\section*{Entropy lost when a gas becomes a two-dimensional ideal gas}

A molecule of mass \(m\) leaves a gas at temperature \(T\) and joins a layer on a flat surface at the same temperature. In the layer it moves freely along the surface, but not away from it. The five problems below find the entropy this costs and apply the result to SF\(_6\) on MoS\(_2\).

\textbf{Premises.} Gas and layer are ideal: the molecules do not interact, and the surface potential does not vary along the surface. Rotation and internal vibration are the same in both states, so their entropies cancel. Translation is classical, which requires \(\Lambda^3\ll v\) and \(\Lambda^2\ll a\). Here \(v\) is the gas volume per molecule, \(a\) the surface area per adsorbed molecule and \(\Lambda\) the thermal wavelength found in Problem 1.

\textbf{Sign convention.} The loss is \(\Delta s=s_{\mathrm{gas}}-s_{\mathrm{layer}}\) per molecule, positive when adsorption lowers the entropy. Boltzmann's constant is \(k\).

\subsection*{Problem 1: one direction of motion}

Find the classical partition function of one molecule that moves freely along a line of length \(L\). Extend it to \(d\) directions.

\textbf{Solution.} Integrate the Boltzmann factor over position and momentum, and divide by \(h\):
\begin{equation}
z_1=\frac{L}{h}\int_{-\infty}^{\infty}e^{-q^2/(2mkT)}\,dq
=\frac{L\sqrt{2\pi mkT}}{h}=\frac{L}{\Lambda},
\qquad
\Lambda=\frac{h}{\sqrt{2\pi mkT}} .
\end{equation}
The kinetic energy is a sum over directions, so the partition function is a product. With \(X_d\) the accessible volume (\(d=3\)) or area (\(d=2\)),
\begin{equation}
z_d=\frac{X_d}{\Lambda^d}.
\end{equation}

\textbf{Stop and predict.} The entropy of \(N\) molecules will contain a logarithm and a constant. Which part of the constant should depend on \(d\)?

\subsection*{Problem 2: entropy in \(d\) dimensions}

Find the translational entropy per molecule of an ideal gas of \(N\) identical molecules in \(d\) dimensions.

\textbf{Solution.} The partition function of the gas is \(z_d^N/N!\). For large \(N\), Stirling's formula gives \(\ln N!\simeq N\ln N-N\). With \(\ell_d=X_d/N\), the free energy per molecule is
\begin{equation}
f_d=-kT\left[\ln\frac{\ell_d}{\Lambda^d}+1\right].
\end{equation}
The entropy is \(s_d=-(\partial f_d/\partial T)\) at fixed \(\ell_d\). Since \(\Lambda\propto T^{-1/2}\), the logarithm has the temperature derivative \(d/(2T)\), and
\begin{equation}
s_d=k\left[\ln\frac{\ell_d}{\Lambda^d}+1+\frac d2\right].
\end{equation}
This answers the prediction: each direction contributes \(k/2\), while the 1 comes from \(N!\) and does not depend on \(d\). For the two states at hand,
\begin{equation}
s_{\mathrm{gas}}=k\left[\ln\frac{v}{\Lambda^3}+\frac52\right],
\qquad
s_{\mathrm{layer}}=k\left[\ln\frac{a}{\Lambda^2}+2\right].
\end{equation}

\textbf{Stop and predict.} When you subtract, how many powers of \(\Lambda\) survive, and what length must stand beside them to make the logarithm's argument a pure number?

\subsection*{Problem 3: the loss}

Find \(\Delta s\) and interpret the length that appears in it.

\textbf{Solution.} Subtraction leaves one power of \(\Lambda\):
\begin{equation}
\Delta s=k\left[\ln\frac{v}{a\Lambda}+\frac12\right].
\end{equation}
The length is \(H=v/a\). A column of gas with base \(a\) and height \(H\) has volume \(v\), so it holds one molecule on average.

Now compare a single molecule confined to a line of length \(H\). Its free energy is \(-kT\ln(H/\Lambda)\), and its entropy is
\begin{equation}
-\frac{\partial}{\partial T}\left[-kT\ln\frac H\Lambda\right]
=k\left[\ln\frac H\Lambda+\frac12\right]=\Delta s .
\end{equation}
The loss is therefore the entropy of one translation along the height of that column. The terms from \(N!\) have cancelled, because gas and layer each contribute one.

\textbf{Stop and predict.} Suppose the molecule can vibrate against the surface instead of having its normal motion frozen. Does a stiff or a soft vibration reduce the loss more?

\subsection*{Problem 4: what a normal vibration returns}

Let the normal motion in the layer be a harmonic vibration of angular frequency \(\omega\), independent of the motion along the surface. Find the net loss, and the condition under which the vibration returns less than the whole of \(\Delta s\).

\textbf{Solution.} Put \(x=\hbar\omega/(kT)\). The Boltzmann factors of the levels \((n+\tfrac12)\hbar\omega\) form a geometric series:
\begin{equation}
z_{\mathrm{vib}}=\sum_{n=0}^{\infty}e^{-(n+1/2)x}=\frac{e^{-x/2}}{1-e^{-x}} .
\end{equation}
From \(f_{\mathrm{vib}}=-kT\ln z_{\mathrm{vib}}\) and \(s_{\mathrm{vib}}=-\partial f_{\mathrm{vib}}/\partial T\),
\begin{equation}
s_{\mathrm{vib}}=k\left[\frac{x}{e^x-1}-\ln\left(1-e^{-x}\right)\right].
\end{equation}
Both terms are positive, so the vibration raises the entropy of the layer. Its derivative,
\begin{equation}
\frac{ds_{\mathrm{vib}}}{dx}=-k\,\frac{x\,e^x}{(e^x-1)^2}<0,
\end{equation}
settles the prediction: at fixed \(T\), the softer vibration returns more. The net loss is
\begin{equation}
\Delta s_{\mathrm{net}}=k\left[\ln\frac{v}{a\Lambda}+\frac12\right]-s_{\mathrm{vib}} .
\end{equation}
The vibration returns less than the whole loss when \(s_{\mathrm{vib}}<\Delta s\).

The limit \(x\to0\) turns this condition into a comparison of lengths. There \(s_{\mathrm{vib}}\to k[1-\ln x]\). Let \(\sigma=\sqrt{kT/m}/\omega\), the classical root-mean-square displacement of the oscillator. Since \(\Lambda/x=\sqrt{2\pi}\,\sigma\),
\begin{equation}
\Delta s_{\mathrm{net}}\to k\ln\frac{H}{w},
\qquad w=\sqrt{2\pi e}\,\sigma .
\end{equation}
In this limit the molecule exchanges a column of height \(H\) for a slab of effective width \(w\), and entropy is lost when \(H>w\).

\textbf{Stop and predict.} For the gas and layer specified in Problem 5, which length do you expect to be larger, \(H\) or \(w\)?

\subsection*{Problem 5: SF\(_6\) on MoS\(_2\)}

SF\(_6\) gas of molecular mass 146.05 amu is at 200 K and 100 Pa. The layer on the basal plane of 2H-MoS\(_2\) holds one molecule per 100 surface unit cells. The in-plane lattice constant is 3.16 \AA{} (compiled value at 300 K, arXiv:1605.07067), and it is used here unchanged at 200 K. The normal vibration has an assumed quantum \(\hbar\omega\) of 5 meV. Find the loss with the normal motion frozen, then with the vibration.

\textbf{Solution.} \emph{Lengths and areas.} The surface cell is a rhombus with sides \(a_{\mathrm L}\) at 120 degrees, so its area is \(\sqrt3\,a_{\mathrm L}^2/2\), or 0.0865 nm\(^2\). The ideal-gas law gives \(v=kT/p\). The quantities needed are:

\begin{center}
\begin{tabular}{ll}
area per adsorbed molecule \(a\) & 8.65 nm\(^2\)\\
gas volume per molecule \(v\) & 2.76 × 10⁴ nm\(^3\)\\
column height \(H=v/a\) & 3190 nm\\
thermal wavelength \(\Lambda\) & 0.102 \AA
\end{tabular}
\end{center}

\emph{Classical translation.} The ratios \(\Lambda^3/v\) and \(\Lambda^2/a\) are 3.9 × 10⁻¹¹ and 1.2 × 10⁻⁵. Both are below 1/1000, as the premise of classical translation requires.

\emph{Frozen normal motion.} The result of Problem 3 gives \(\Delta s/k\) as 13.2. Per mole, the loss is 109 J/(mol K).

\emph{With the vibration.} Here \(x\) is 0.290, and \(s_{\mathrm{vib}}/k\) is 2.24. The vibration returns a fraction 0.17 of the loss. What remains is 10.9 \(k\) per molecule, or 90.7 J/(mol K). This net value belongs to the model with the assumed vibration.

\emph{Check by lengths.} The slab width \(w\) is 0.581 \AA, smaller than \(H\), so entropy is lost in this example. The limiting form \(\ln(H/w)\) gives 10.9, against 10.9 from the full vibrational entropy.

The full net loss is compared with its limiting form \(\ln(H/w)\) as the vibrational quantum \(\hbar\omega\) varies, with the gas held at 200 K and 100 Pa and the layer at 8.65 nm\(^2\) per molecule. The two curves agree while \(\hbar\omega\) is well below \(kT\), which is 17.2 meV here. For stiffer vibrations the full result levels off towards the loss with frozen normal motion, whereas the limiting form rises past it.

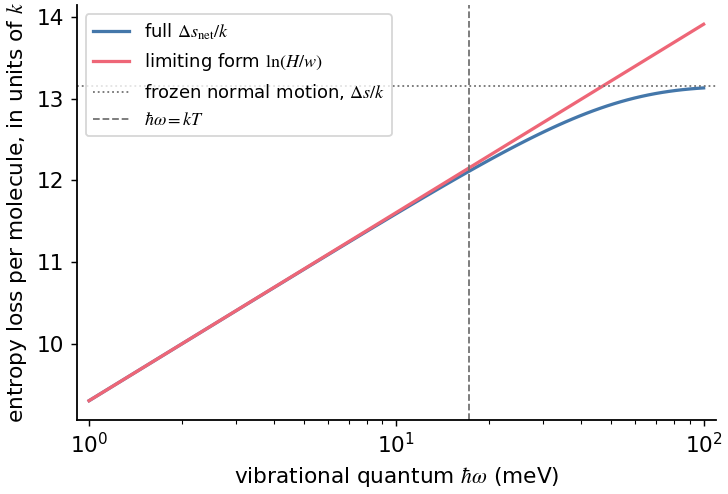

\textbf{One last prediction.} Lower the gas pressure tenfold while holding \(T\) and \(a\) fixed. What happens to the loss?

\textbf{Answer.} The volume \(v\) grows tenfold and \(\Lambda\) stays the same, so the loss rises by \(k\ln 10\) per molecule, or 19.1 J/(mol K). The vibrational entropy depends on \(\omega\) and \(T\), not on \(v\), so the net loss rises by the same amount.